Dear colleague,

The thermal conductivity tensor that you obtain from a heat flux and a temperature gradient is defined by

$$J_a=-\sum_b \kappa_{ab}\,\partial_b T .\tag{1}$$

I derive here its expression as a sum over phonon modes in the relaxation-time approximation, reduce it by crystal symmetry, and evaluate the ratio of the two principal conductivities for a model of rutile TiO$_2$.

## Premises and conventions

A mode $\lambda=(\mathbf q,s)$ has wavevector $\mathbf q$, branch $s$, angular frequency $\omega_\lambda>0$ and group velocity $\mathbf v_\lambda=\partial\omega_\lambda/\partial\mathbf q$. The crystal has volume $V$ and periodic boundary conditions. The three uniform translations are left out of all sums. The indices $a,b$ denote Cartesian components, and $-\lambda$ stands for $(-\mathbf q,s)$. The premises are these.

1. The state is steady and the frequencies do not depend on position, so the Boltzmann equation for the occupation $n_\lambda(\mathbf r)$ has no time derivative and no force term:
$$\mathbf v_\lambda\cdot\nabla n_\lambda=-\frac{n_\lambda-n^0_\lambda}{\tau_\lambda}.\tag{2}$$
2. The function $n^0_\lambda=1/(e^{x_\lambda}-1)$, with $x_\lambda=\hbar\omega_\lambda/k_BT(\mathbf r)$, is the Bose–Einstein occupation at the local temperature.
3. The gradient $\nabla T$ is uniform, and terms up to first order in it are kept. The occupation depends on position through $T(\mathbf r)$ alone, which excludes boundary layers.
4. Time reversal gives $\omega_{-\lambda}=\omega_\lambda$, hence $\mathbf v_{-\lambda}=-\mathbf v_\lambda$. The relaxation times are taken to obey $\tau_{-\lambda}=\tau_\lambda$.
5. Each phonon carries the energy $\hbar\omega_\lambda$ at its group velocity, so that
$$J_a=\frac1V\sum_\lambda\hbar\omega_\lambda v_{\lambda a}n_\lambda .\tag{3}$$

## The deviation from local equilibrium

Write $n_\lambda=n^0_\lambda+\delta n_\lambda$. Equation (2) becomes

$$\mathbf v_\lambda\cdot\nabla n^0_\lambda+\mathbf v_\lambda\cdot\nabla\delta n_\lambda=-\frac{\delta n_\lambda}{\tau_\lambda}.$$

Without a gradient the solution is $\delta n_\lambda=0$, so $\delta n_\lambda$ starts at first order in $\nabla T$. By premise 3 its coefficient varies in space through $T(\mathbf r)$, and differentiating that coefficient yields another factor $\nabla T$. The second term on the left is therefore of second order and is dropped. In the first term the chain rule gives $\nabla n^0_\lambda=(\partial n^0_\lambda/\partial T)\nabla T$. Hence

$$\delta n_\lambda=-\tau_\lambda\frac{\partial n^0_\lambda}{\partial T}\sum_b v_{\lambda b}\,\partial_bT .\tag{4}$$

This deviation changes sign under $\lambda\to-\lambda$, because the velocity does and the other factors do not. Two sums therefore vanish pair by pair:

$$\sum_\lambda\hbar\omega_\lambda\,\delta n_\lambda=0,\qquad \sum_\lambda\frac{\hbar\omega_\lambda\,\delta n_\lambda}{\tau_\lambda}=0 .$$

The first says that the energy density is that of equilibrium at $T(\mathbf r)$, so the local temperature is consistently defined. The second says that the collision term conserves energy to this order.

## The heat capacity of a mode

Since $\partial x_\lambda/\partial T=-x_\lambda/T$,

$$\frac{\partial n^0_\lambda}{\partial T}=-\frac{e^{x_\lambda}}{(e^{x_\lambda}-1)^2}\,\frac{\partial x_\lambda}{\partial T}=\frac{x_\lambda}{T}\,\frac{e^{x_\lambda}}{(e^{x_\lambda}-1)^2}.$$

Multiplication by $\hbar\omega_\lambda=k_BTx_\lambda$ gives the heat capacity of the mode,

$$c_\lambda=\hbar\omega_\lambda\frac{\partial n^0_\lambda}{\partial T}=k_B\frac{x_\lambda^2e^{x_\lambda}}{(e^{x_\lambda}-1)^2}=k_B\frac{x_\lambda^2}{4\sinh^2(x_\lambda/2)} .\tag{5}$$

The last form follows from $e^{x}-1=2e^{x/2}\sinh(x/2)$. Because $\sinh(y)/y$ rises from 1 as $y$ grows from zero, $c_\lambda$ tends to $k_B$ for $x_\lambda\to0$ and falls as $x_\lambda$ increases.

## The flux and the tensor

Insert $n_\lambda=n^0_\lambda+\delta n_\lambda$ into equation (3). The part with $n^0_\lambda$ vanishes, since $\omega_\lambda$ and $n^0_\lambda$ are even under $\lambda\to-\lambda$ and the velocity is odd. Equations (4) and (5) turn the rest into

$$J_a=-\sum_b\left[\frac1V\sum_\lambda c_\lambda v_{\lambda a}v_{\lambda b}\tau_\lambda\right]\partial_bT .$$

Because this holds for every direction of the gradient, comparison with equation (1) gives

$$\boxed{\;\kappa_{ab}=\frac1V\sum_\lambda c_\lambda\,v_{\lambda a}v_{\lambda b}\,\tau_\lambda\;}\tag{6}$$

The tensor is symmetric, because $v_{\lambda a}v_{\lambda b}$ is. For any real vector $\mathbf g$ one finds $\sum_{ab}g_a\kappa_{ab}g_b=V^{-1}\sum_\lambda c_\lambda\tau_\lambda(\mathbf g\cdot\mathbf v_\lambda)^2\ge0$ when $\tau_\lambda>0$, so heat does not flow up the gradient.

## What symmetry leaves

Let the orthogonal matrix $S$ be an operation of the crystal's point group. It maps a mode at $\mathbf q$ to a mode of equal frequency at $S\mathbf q$. Differentiating $\omega(S\mathbf q)=\omega(\mathbf q)$ with respect to $\mathbf q$ gives $S^{T}\mathbf v(S\mathbf q)=\mathbf v(\mathbf q)$, or $\mathbf v(S\mathbf q)=S\mathbf v(\mathbf q)$. Assume that the relaxation times share the symmetry, $\tau(S\mathbf q)=\tau(\mathbf q)$. Relabelling the modes in equation (6) then yields

$$\kappa=S\kappa S^{T}.\tag{7}$$

**Cubic crystals.** The twofold rotation about $x$ reverses the signs of $\kappa_{xy}$ and $\kappa_{xz}$, and the one about $y$ reverses that of $\kappa_{yz}$. By equation (7) all three are zero. The threefold rotation about $[111]$ permutes the axes cyclically, so the diagonal elements are equal. Each is a third of the trace:

$$\kappa_{ab}=\delta_{ab}\,\frac1{3V}\sum_\lambda c_\lambda|\mathbf v_\lambda|^2\tau_\lambda .$$

**Tetragonal crystals.** Take $z$ along the fourfold axis. The quarter turn $(x,y,z)\to(-y,x,z)$ gives

$$S\kappa S^{T}=\begin{pmatrix}\kappa_{yy}&-\kappa_{xy}&-\kappa_{yz}\\-\kappa_{xy}&\kappa_{xx}&\kappa_{xz}\\-\kappa_{yz}&\kappa_{xz}&\kappa_{zz}\end{pmatrix}.$$

Equating this with $\kappa$ requires $\kappa_{xx}=\kappa_{yy}$ and $\kappa_{xy}=0$. It also requires $\kappa_{xz}=-\kappa_{yz}$ together with $\kappa_{yz}=\kappa_{xz}$, so both vanish. Two numbers remain, and their ratio $r=\kappa_{zz}/\kappa_{xx}$ measures the anisotropy. Rutile is tetragonal, with $z$ along its $c$ axis.

## A three-branch model of rutile

To evaluate $r$ we need frequencies and velocities. A plane elastic wave with polarization $\mathbf e$ in a medium of density $\rho$ obeys $\rho\omega^2\mathbf e=\Gamma(\mathbf q)\mathbf e$. For the tetragonal class of rutile the diagonal elements are

$$\begin{aligned}\Gamma_{xx}&=C_{11}q_x^2+C_{66}q_y^2+C_{44}q_z^2,\\ \Gamma_{yy}&=C_{66}q_x^2+C_{11}q_y^2+C_{44}q_z^2,\\ \Gamma_{zz}&=C_{44}(q_x^2+q_y^2)+C_{33}q_z^2,\end{aligned}$$

and the others are $\Gamma_{xy}=(C_{12}+C_{66})q_xq_y$, $\Gamma_{xz}=(C_{13}+C_{44})q_xq_z$ and $\Gamma_{yz}=(C_{13}+C_{44})q_yq_z$.

The model makes four assumptions:

- It retains three acoustic branches $j=x,y,z$, each with one mode per primitive cell, and leaves out the optical branches.
- It sets the off-diagonal elements of $\Gamma$ to zero. They vanish along the three crystal axes anyway, so the wave speeds along these axes are those of the elastic medium.
- It uses $\rho\omega_j^2=\Gamma_{jj}$ up to a cutoff frequency $\Omega_j$, fixed by the number of modes.
- It gives all modes one relaxation time $\tau$.

Denote by $K_{ja}$ the coefficient of $q_a^2$ in $\Gamma_{jj}$, and set $u_{ja}=\sqrt{K_{ja}/\rho}$. Then

$$\omega_j^2=\sum_a u_{ja}^2q_a^2,\qquad v_{ja}=\frac{\partial\omega_j}{\partial q_a}=\frac{u_{ja}^2q_a}{\omega_j}.$$

The scaled wavevector $p_a=u_{ja}q_a$ has length $|\mathbf p|=\omega_j$, and $v_{ja}=u_{ja}p_a/|\mathbf p|$. For a large crystal the sum over $\mathbf q$ becomes an integral,

$$\frac1V\sum_{\mathbf q}\to\int\frac{d^3q}{(2\pi)^3}=\frac1{u_{jx}u_{jy}u_{jz}}\int\frac{d^3p}{(2\pi)^3}.$$

The cutoff surface is a sphere in $\mathbf p$. One mode per primitive cell of volume $V_c$ therefore means

$$\frac{\Omega_j^3}{6\pi^2u_{jx}u_{jy}u_{jz}}=\frac1{V_c},\qquad \Omega_j=\left(\frac{6\pi^2u_{jx}u_{jy}u_{jz}}{V_c}\right)^{1/3}.\tag{8}$$

The average of $p_a^2/|\mathbf p|^2$ over directions is $1/3$, because the three averages are equal and add up to 1. The contribution of branch $j$ to equation (6) is thus

$$\kappa^{(j)}_{aa}=\frac{\tau u_{ja}^2}{3}\,\frac{1}{2\pi^2u_{jx}u_{jy}u_{jz}}\int_0^{\Omega_j}\omega^2c(\omega)\,d\omega .$$

By equation (8) the middle factor equals $3/(V_c\Omega_j^3)$. With $x=\hbar\omega/k_BT$ and $X_j=\hbar\Omega_j/k_BT$ this becomes

$$\kappa^{(j)}_{aa}=\frac{k_B\tau}{3V_c}\,\frac{K_{ja}}{\rho}\,D(X_j),\qquad D(X)=\frac3{X^3}\int_0^X\frac{x^4}{4\sinh^2(x/2)}\,dx .\tag{9}$$

The factor $D$ is the mean of $c/k_B$ over the modes of the branch. It tends to 1 for $X\to0$ and decreases with $X$, because the modal heat capacity does.

Branches $x$ and $y$ contain the same three stiffnesses in a different order, so their cutoffs agree and $D(X_x)=D(X_y)$. Summing equation (9) over the branches and dividing, we find

$$r=\frac{\kappa_{zz}}{\kappa_{xx}}=\frac{2C_{44}D(X_x)+C_{33}D(X_z)}{(C_{11}+C_{66})D(X_x)+C_{44}D(X_z)} .\tag{10}$$

The relaxation time has cancelled. The density and the cell volume enter through the cutoffs. If $k_BT$ is large compared with $\hbar\Omega_j$ for every branch, the factors $D$ tend to 1 and

$$r_{\rm cl}=\frac{C_{33}+2C_{44}}{C_{11}+C_{66}+C_{44}} .\tag{11}$$

## The anisotropy ratio at room temperature

Set $T=$ 300 K. The compiled lattice constants are $a=$ 4.59308 Å and $c=$ 2.95889 Å (Burdett 1987, 295 K). The compiled room-temperature stiffnesses are $C_{11}=$ 268 GPa, $C_{33}=$ 484 GPa and $C_{44}=$ 123.8 GPa (source: "Elasticity of TiO2 rutile to 1800 K"). For the remaining stiffness I take an assumed value, $C_{66}=$ 190 GPa, so the resulting ratio belongs to the model.

The primitive cell has volume $V_c=a^2c=$ 62.42 Å$^3$ and holds two formula units. With atomic masses of 47.867 amu for Ti and 15.999 amu for O, the density is $\rho=$ 4.249 g/cm$^3$. Equations (8) and (9) then give the following values.

| Branch | $K_{jx}$ (GPa) | $K_{jy}$ (GPa) | $K_{jz}$ (GPa) | $X_j$ | $D(X_j)$ |
|---|---|---|---|---|---|
| $x$ | 268 | 190 | 123.8 | 1.650 | 0.8761 |
| $y$ | 190 | 268 | 123.8 | 1.650 | 0.8761 |
| $z$ | 123.8 | 123.8 | 484 | 1.695 | 0.8699 |

Equation (10) yields

$$r=\frac{\kappa_{zz}}{\kappa_{xx}}=$$ **1.253**

The model therefore conducts heat better along $c$ than across it. The classical expression (11) gives 1.257, which is larger, and the reason can be read from equation (10). Let $d=D(X_z)/D(X_x)$. The derivative of $r$ with respect to $d$ has the sign of $C_{33}(C_{11}+C_{66})-2C_{44}^2$, which is positive here. Branch $z$ has the higher cutoff, so $d<1$, and $r$ lies below its value at $d=1$.

You can also see how the assumed stiffness acts. According to equation (11), $r_{\rm cl}$ falls as $C_{66}$ rises, and it exceeds 1 as long as $C_{66}<C_{33}+C_{44}-C_{11}=$ 339.8 GPa. The assumed value satisfies this condition.

The plot below shows the full ratio (10) against $C_{66}$ at 300 K, with the other stiffnesses, the density and the cell volume held fixed. The ratio falls steadily as $C_{66}$ rises, and it reaches 1 only well above the assumed value.

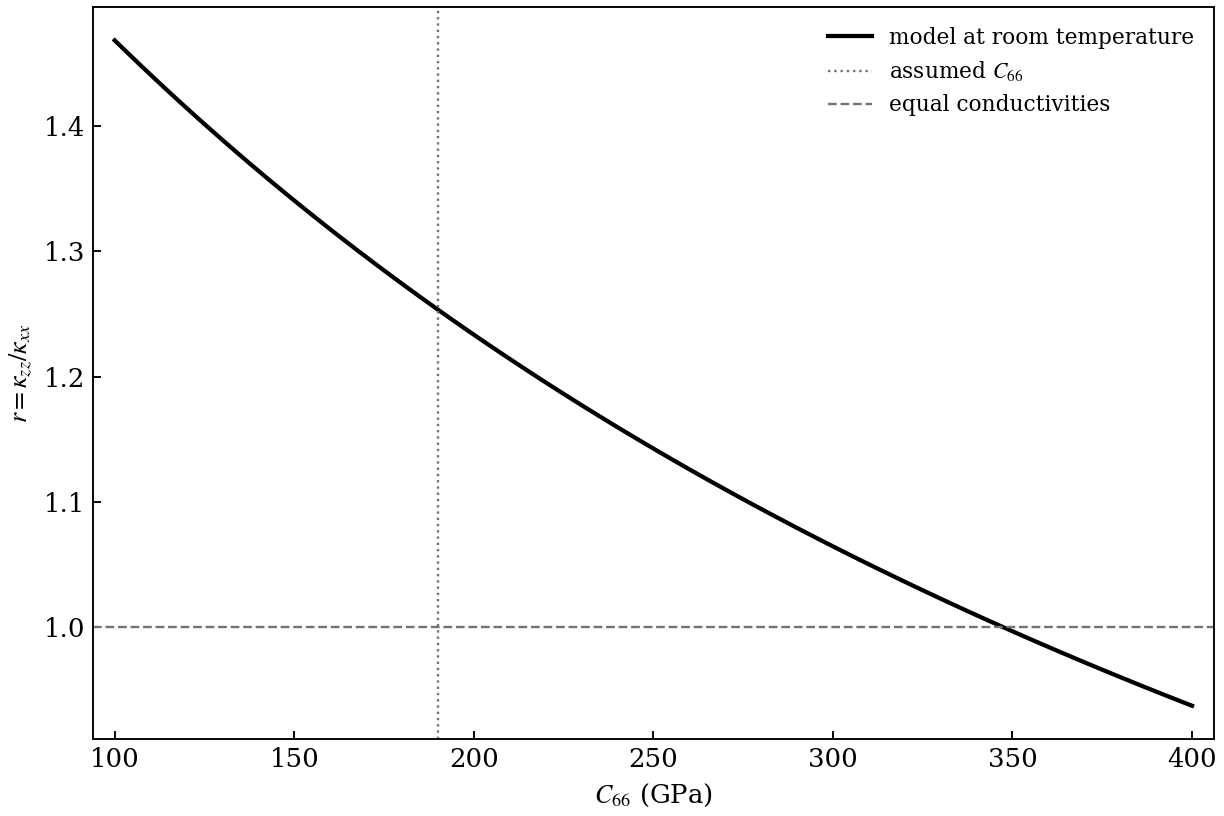

